Dear colleague,

The first calculation below, of the critical radius and barrier for a disc of interstitials in oxidising silicon, is wrong. It counts the atoms of the disc with a density per volume where a density per area belongs. I shall carry it through to its answer, show you how it betrays itself, and then mend it.

Both calculations start from the same premises. The cluster is a flat circular disc of radius r, made of one extra (111) double layer inserted into a diamond lattice, far from any surface and under no applied stress. Its rim costs a free energy λ per length, and its face, a stacking fault, costs γ per area. I take both to be independent of r, with the elastic energy counted in λ, and I treat r and the number N of atoms in the disc as continuous.

The free interstitials are dilute. Oxidation is represented by a reservoir that holds their concentration at S times its equilibrium value, with S > 1. Moving one interstitial from the reservoir to a lattice site then lowers the free energy by Δμ = kT ln S, where k is Boltzmann's constant and T the absolute temperature. The free energy of forming the disc is

G = 2πrλ + πr²γ − NΔμ.   (1)

A disc is taken to grow or shrink, on average, in the direction that lowers G.

Your conditions are 1100 °C and S = 3, so kT = 0.118 eV and Δμ = 0.130 eV. For the crystal I use a silicon-like model with an assumed cube edge a = 0.54 nm, an assumed line energy λ = 10 eV/nm and an assumed fault energy γ = 0.06 J/m². All the results below belong to this model.

The wrong attempt

The cubic cell holds eight atoms, so the atomic density is n = 8/a³. Multiplying the area of the disc by this density, I write

N = πr²n.   (2, wrong)

Equation (1) becomes G = 2πrλ − πr²(nΔμ − γ). Setting dG/dr to zero gives the critical radius and the barrier,

r* = λ/(nΔμ − γ),   G* = πλ²/(nΔμ − γ).   (3, wrong)

Now I enter bare numbers in centimetres and electronvolts: 5.08 × 10²² for n, 1.00 × 10⁸ for λ and 3.74 × 10¹³ for γ. Converting the radius to nanometres at the end, I obtain the wrong answer

r* = 1.51 × 10⁻⁷ nm,   G* = 4.76 × 10⁻⁶ eV.

The denominator changes sign at ln S = γ/(nkT), which comes out as 6.23 × 10⁻⁹. Taken at face value, this says that the slightest supersaturation allows growth, and that at your S the barrier is far below kT.

The symptom

This critical disc is far smaller than an atom. Its radius is 2.80 × 10⁻⁷ of the cube edge, and by the count (2) it contains 3.66 × 10⁻⁵ of an interstitial. That alone might mean that the continuum premise had failed, so the deciding test is to repeat the same arithmetic in other units of length. With the results converted back to common units, (3) gives

Working in centimetres: r* = 1.51 × 10⁻⁷ nm, G* = 4.76 × 10⁻⁶ eV.
Working in nanometres: r* = 1.61 nm, G* = 50.4 eV.
Working in ångströms: r* = 35.0 nm, G* = 1100 eV.

One crystal has acquired three barriers. The last two radii exceed the cube edge, so a glance at their size would not have caught the error, but a physical result cannot depend on the unit in which it is worked out. The cause is in the denominator: nΔμ is an energy per volume and γ an energy per area, and the two cannot be subtracted. Likewise the supposed threshold sets the pure number ln S equal to γ/(nkT), which is a length.

The faulty line

The fault is in (2). An area times a number per volume is a number per length, not a number of atoms. The thickness of the inserted layer is missing.

Entering bare numbers supplies a thickness unnoticed. If the unit of length is ℓ, the number entered for n is nℓ³. Equation (2) treats this as the number of atoms on an area ℓ², that is, as an areal density nℓ. The calculation in centimetres therefore gave the disc the atoms of a slab one centimetre thick, while charging it for the rim and fault of a single layer.

The mended derivation

We need s, the number of interstitials per area of the inserted plane. A (111) double layer consists of two triangular nets, each with spacing a/√2 and hence one atom per area √3a²/4. Therefore

s = 8/(√3a²) = nd,   d = a/√3,   (4)

where d is the repeat distance of the double layers. In the model d = 0.312 nm and s = 1.58 × 10¹⁵ cm⁻². The count is N = πr²s, and (1) becomes

G = 2πrλ − πr²(sΔμ − γ).   (5)

Both terms in the bracket are now energies per area. Dividing dG/dr = 2πλ − 2πr(sΔμ − γ) by dN/dr = 2πrs gives the cost of adding one atom,

dG/dN = (γ + λ/r)/s − Δμ.   (6)

If sΔμ ≤ γ, this is positive at every radius and every disc shrinks. No nucleus grows unless

s kT ln S > γ,   that is,   S > S_c = exp[γ/(s kT)].   (7)

Above this threshold d²G/dr² = −2π(sΔμ − γ) is negative, so the zero of dG/dr is a maximum. Solving for its position and inserting it in (5) gives

r* = λ/(s kT ln S − γ),   G* = πλ²/(s kT ln S − γ).   (8)

For your conditions sΔμ = 2.06 eV/nm² and γ = 0.374 eV/nm², and the threshold is S_c = 1.22. The critical disc has r* = 5.94 nm and holds 1750 atoms. Its barrier is G* = 186 eV, or 1580 times kT. In this model, then, a supersaturation of a few feeds discs that are already larger than r*, while smaller ones dissolve, and a disc starting from nothing faces more than a thousand kT at your S.

The size of the error

The wrong formulas are (8) with s replaced by nℓ = sℓ/d. Both versions obey G* = πλr*, so radius and barrier are off by the same factor. Put x = γ/(sΔμ) = ln S_c/ln S. Where both versions have a maximum, that is, for x < 1 and x < ℓ/d, the mended value divided by the wrong one is

Q = (ℓ/d − x)/(1 − x).   (9)

At your S, x = 0.182. Working in centimetres makes the radius and the barrier too small by a factor of 3.92 × 10⁷, and working in nanometres makes them too small by a factor of 3.70. Working in ångströms makes them too large by a factor of 5.89, because that unit is shorter than d. For three supersaturations the mended values and the error factors are

S = 2: r* = 10.8 nm, G* = 340 eV; Q = 4.51 × 10⁷ in centimetres, 4.10 in nanometres.
S = 3: r* = 5.94 nm, G* = 186 eV; Q = 3.92 × 10⁷ in centimetres, 3.70 in nanometres.
S = 5: r* = 3.78 nm, G* = 119 eV; Q = 3.66 × 10⁷ in centimetres, 3.52 in nanometres.

You cannot repair the wrong results with one constant factor. Equation (9) gives Q − ℓ/d = x(ℓ/d − 1)/(1 − x), so for ℓ > d the error exceeds the ratio of thicknesses and grows without bound as S falls towards S_c.

The barrier G* is plotted on a logarithmic scale from S = 2 to 5, at 1100 °C and with the same a, λ and γ throughout, for the mended formula (8) and for the wrong formula (3) worked in two units of length. The nanometre curve lies below the mended one and the ångström curve above it, by a gap that widens as S falls, so that the error there is plainly not a constant factor. The centimetre result, only 4.76 × 10⁻⁶ eV at your S, lies far below the frame.

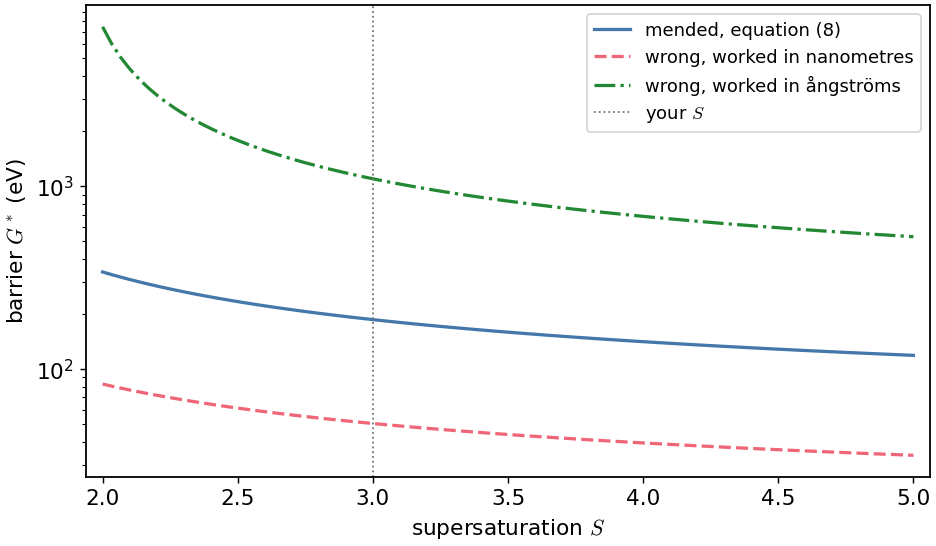

Near the threshold the slip also changes the verdict on growth, since it multiplies ln S_c by d/ℓ. Worked in ångströms, it puts the threshold at 1.86 and so forbids growth between S = 1.22 and 1.86, where (7) allows it. Worked in nanometres, it puts the threshold at 1.06. Between S = 1.06 and 1.22 it would then tell you to expect large discs to grow, whereas by (6) every one of them shrinks.